Clausius-Mossotti amplification: how densification changes the permittivity of an amorphous Ta₂O₅ capacitor film

Conventions. SI units are used. k is the static relative permittivity, V the volume per formula unit and α the static polarisability of one formula unit, including the electronic and the ionic response. The polarisability volume is α′ = α/(4πε₀). The symbol ln is the natural logarithm, and d ln y = dy/y is a small fractional change of y. All permittivities refer to one fixed temperature.

Premises. The dielectric is isotropic and responds linearly. Each formula unit sees the Lorentz local field, so the fields of its near neighbours average to zero at its site. The film has no permanent dipoles that turn in the field.

PROBLEM 1. From the local field to the permittivity

A formula unit acquires the dipole moment p = αE_loc, where E_loc = E + P/(3ε₀). Here E is the macroscopic field and P the polarisation. Express k through the dimensionless quantity x = α/(3ε₀V), and invert the relation.

Solution

There is one formula unit in each volume V, so

P = p/V = (α/V)[E + P/(3ε₀)].

With α/V = 3ε₀x this becomes

P = 3ε₀xE + xP.

The second term on the right is feedback: the polarisation strengthens the field that creates it. Collecting the terms in P gives

P = 3ε₀E x/(1 − x).

The relative permittivity is k = 1 + P/(ε₀E). Therefore

k = 1 + 3x/(1 − x) = (1 + 2x)/(1 − x).

To invert, multiply out: k − kx = 1 + 2x, hence k − 1 = x(k + 2) and

x = (k − 1)/(k + 2) = α/(3ε₀V) = (4π/3)α′/V.

This is the Clausius-Mossotti relation. For positive α and finite k > 1, x lies between 0 and 1. The distance to the upper end is

1 − x = 3/(k + 2),

so a high permittivity means that x is close to 1. The small denominator 1 − x is the source of the amplification derived below.

PROBLEM 2. Polarisability of a model film

A model amorphous film has the formula unit Ta₂O₅, an assumed permittivity k₁ = 22 and an assumed density ρ₁ = 7.5 g/cm³. The atomic masses are 180.948 amu for Ta and 15.999 amu for O. Find V₁, x₁ and the polarisability volume α′₁.

Solution

The mass of one formula unit is

m = 2m(Ta) + 5m(O) = 441.89 amu.

The volume per formula unit follows from the density:

V₁ = m/ρ₁ = 97.8 Å³.

The permittivity fixes x:

x₁ = (k₁ − 1)/(k₁ + 2) = 0.8750.

Solving x = (4π/3)α′/V for the polarisability volume gives

α′₁ = [3/(4π)]x₁V₁ = 20.4 Å³.

These numbers belong to the model film, because its density and permittivity are assumed. The density is needed for the absolute value of α′, whereas x₁ follows from k₁ alone. Fractional changes of k can therefore be calculated without knowing the absolute density.

PROBLEM 3. The amplification factor

The polarisability and the volume change by small fractions d ln α and d ln V. Find the fractional change of k, written in terms of k itself. Evaluate it for the model film.

Solution

Since x is proportional to α/V,

d ln x = d ln(α/V) = d ln α − d ln V.

The mass of a formula unit is fixed, so −d ln V = d ln ρ. A fractional rise in density and an equal fractional rise in polarisability thus have the same effect on k.

Differentiate k = (1 + 2x)/(1 − x) by the quotient rule:

dk/dx = [2(1 − x) + (1 + 2x)]/(1 − x)² = 3/(1 − x)².

Insert 1 − x = 3/(k + 2):

dk/dx = (k + 2)²/3.

Now use dx = x d ln x with x = (k − 1)/(k + 2):

dk = [(k + 2)²/3] × [(k − 1)/(k + 2)] d ln x = [(k − 1)(k + 2)/3] d ln x.

Division by k gives the result:

dk/k = A(k) d ln(α/V), with A(k) = (k − 1)(k + 2)/(3k).

The same factor in terms of x is A = 3x/[(1 − x)(1 + 2x)].

For the model film A(k₁) = 7.64. To first order, the fractional change of k is therefore 7.64 times that of α/V.

PROBLEM 4. The high-permittivity form

Show that A approaches k/3 in the sense that their ratio tends to 1. Find the correction, and find the permittivity at which amplification begins, meaning A = 1.

Solution

Multiply out the numerator:

A = (k² + k − 2)/(3k) = k/3 + 1/3 − 2/(3k).

Dividing by k/3 gives

A/(k/3) = 1 + 1/k − 2/k².

The right side tends to 1 as k grows, which proves the limiting form A ≈ k/3. The difference A − k/3 tends to 1/3, so the short formula keeps a finite offset even as its relative error vanishes. For k > 2 the correction 1/k − 2/k² is positive, and k/3 lies below A.

Four values show the approach:

k = 5: A = 1.87, k/3 = 1.67
k = 10: A = 3.60, k/3 = 3.33
k = 22: A = 7.64, k/3 = 7.33
k = 50: A = 17.0, k/3 = 16.7

For the threshold set A = 1:

k² + k − 2 = 3k, hence k² − 2k − 2 = 0.

The root above 1 is k = 1 + √3 = 2.73. Between k = 1 and this value, a fractional change of α/V produces a smaller fractional change of k. Above it, the change is amplified.

PROBLEM 5. Changes of finite size

The ratio α/V is multiplied by 1 + δ, where δ need not be infinitesimal. Find the fractional change of k from its starting value, and determine how far the linear estimate Aδ can be trusted.

Solution

The new value of x is (1 + δ)(k − 1)/(k + 2). Insert it into k = (1 + 2x)/(1 − x), and multiply numerator and denominator by k + 2:

k_new = [k + 2 + 2(1 + δ)(k − 1)]/[k + 2 − (1 + δ)(k − 1)]
= [3k + 2δ(k − 1)]/[3 − δ(k − 1)].

Subtract k:

k_new − k = [2δ(k − 1) + kδ(k − 1)]/[3 − δ(k − 1)]
= δ(k − 1)(k + 2)/[3 − δ(k − 1)].

Divide by k, and take a factor 3 out of the denominator:

Δk/k = Aδ/(1 − q), with q = (k − 1)δ/3.

The numerator is the linear estimate. Rearranged, the formula reads

Aδ = (1 − q)Δk/k.

For a rise in α/V with 0 < q < 1, the linear estimate misses the fraction q of the full gain. For a fall, q is negative and the linear estimate overstates the size of the loss.

The finite change Δk/k is compared with the linear estimate Aδ as δ varies, for the model film with its starting permittivity fixed at k₁ = 22. The two curves touch at δ = 0, and on both sides the finite change lies above the straight line. The gap opens faster for a rise in α/V than for a fall.

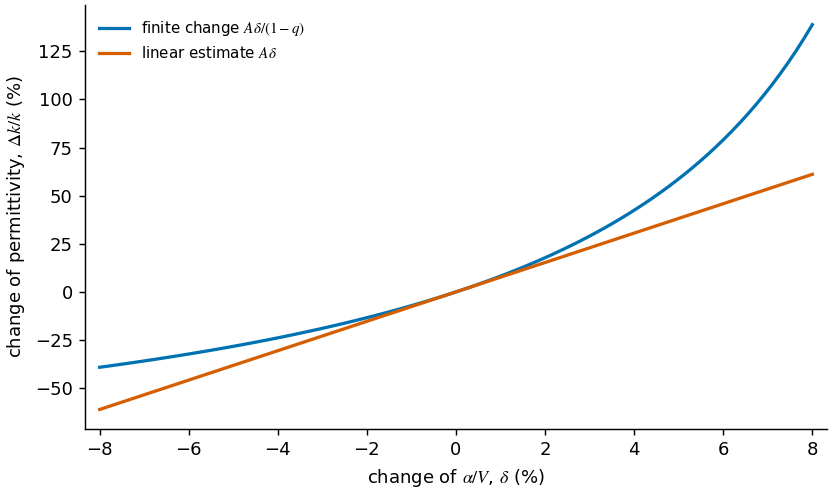

If at most 5 % of a gain may be missed, the model film allows

δ ≤ 3q/(k₁ − 1) = 0.714 %.

The premises give a finite positive permittivity after a rise as long as q < 1, that is, δ < 3/(k − 1). For the model film this bound is 14.3 %. It marks the point where the feedback of Problem 1 reaches x = 1.

PROBLEM 6. Densification by annealing

The film of Problem 2 is annealed. Its thickness falls from t₁ = 8 nm to t₂ = 7.84 nm. The electrode area S, the composition and the number of formula units stay fixed, and the film remains amorphous and isotropic. Assume first that α does not change. Find the new density, the new permittivity k₂ and the change of the parallel-plate capacitance C = ε₀kS/t.

Solution

With fixed area and a fixed number of formula units, volume is proportional to thickness:

V₂/V₁ = t₂/t₁.

The thickness shrinks by 2 %. The density rises by the reciprocal ratio, to

ρ₂ = ρ₁t₁/t₂ = 7.65 g/cm³.

At constant α, the fractional rise of α/V is

δ = t₁/t₂ − 1 = 2.04 %.

The linear estimate of the permittivity gain is

A(k₁)δ = 15.6 %.

The finite-change formula needs q = (k₁ − 1)δ/3 = 0.143. It gives

Δk/k₁ = A(k₁)δ/(1 − q) = 18.2 %,

k₂ = 26.

The same k₂ follows from adding up infinitesimal steps. Since dk = [(k − 1)(k + 2)/3] d ln(α/V), the integral of 3/[(k − 1)(k + 2)] from k₁ to k₂ must equal ln(t₁/t₂). Both sides are 0.02020.

The capacitance gains twice, from the higher permittivity and from the smaller thickness:

C₂/C₁ = (k₂/k₁)(t₁/t₂) = 1.206.

At a fixed voltage, the stored charge Q = CU, with U the voltage, rises by this same factor.

For a small densification at constant α and S, the two contributions add:

d ln C = A d ln ρ + d ln ρ = (A + 1) d ln ρ.

At the starting point of the model film, A + 1 = 8.64. Of this sum, A comes from the permittivity and 1 from the thinning.

PROBLEM 7. Separating density from polarisability

After the same anneal, the capacitance and the thickness t₂ yield a permittivity reading of 24 for the model film, instead of the k₂ predicted at constant α. Find the change of polarisability. Then find how an assumed error of 0.5 % in t₂ affects the answer, taking the capacitance, the area, t₁ and k₁ as free of error.

Solution

Write k_r for the reading and x_r = (k_r − 1)/(k_r + 2). Since α is proportional to xV,

α₂/α₁ = (x_r/x₁)(V₂/V₁) = (x_r/x₁)(t₂/t₁) = 0.99077.

The polarisability per formula unit has fallen by 0.923 %. This fall reduces the permittivity gain from 18.2 % to

k_r/k₁ − 1 = 9.09 %.

A small loss of polarisability thus removes a much larger part of the permittivity, measured in percentage points, because it is amplified just as the density is.

The densification would leave k unchanged if α/V stayed constant. That requires α₂/α₁ = t₂/t₁, a fall in polarisability of 2 %. A larger fall would lower k although the film has become denser.

For the error, note that t₂ enters twice. It sets the volume ratio, and it also enters the reading through k_r = C₂t₂/(ε₀S). From Problem 3, d ln x_r = d ln k_r/A(k_r). At fixed C₂ and S, d ln k_r = d ln t₂, so

d ln(α₂/α₁) = d ln t₂ + d ln x_r = [1 + 1/A(k_r)] d ln t₂.

With A(k_r) = 8.31, the assumed thickness error gives an error of 0.560 % in α₂/α₁. The inferred fall of 0.923 % is larger, so its sign survives this error.

An error in C₂ alone, at fixed t₂, enters through k_r and is divided by A(k_r). In this film, an equal fractional error in thickness therefore does more damage to the inferred polarisability than one in capacitance. The factor that amplifies a change of α/V into k reduces an error of k when the relation is read backwards.

The complete rule for the annealed film is

dk/k = [(k − 1)(k + 2)/(3k)] (d ln α + d ln ρ),

with the closed form of Problem 5 for finite changes. It rests on the Lorentz local field, an isotropic linear film and a fixed composition.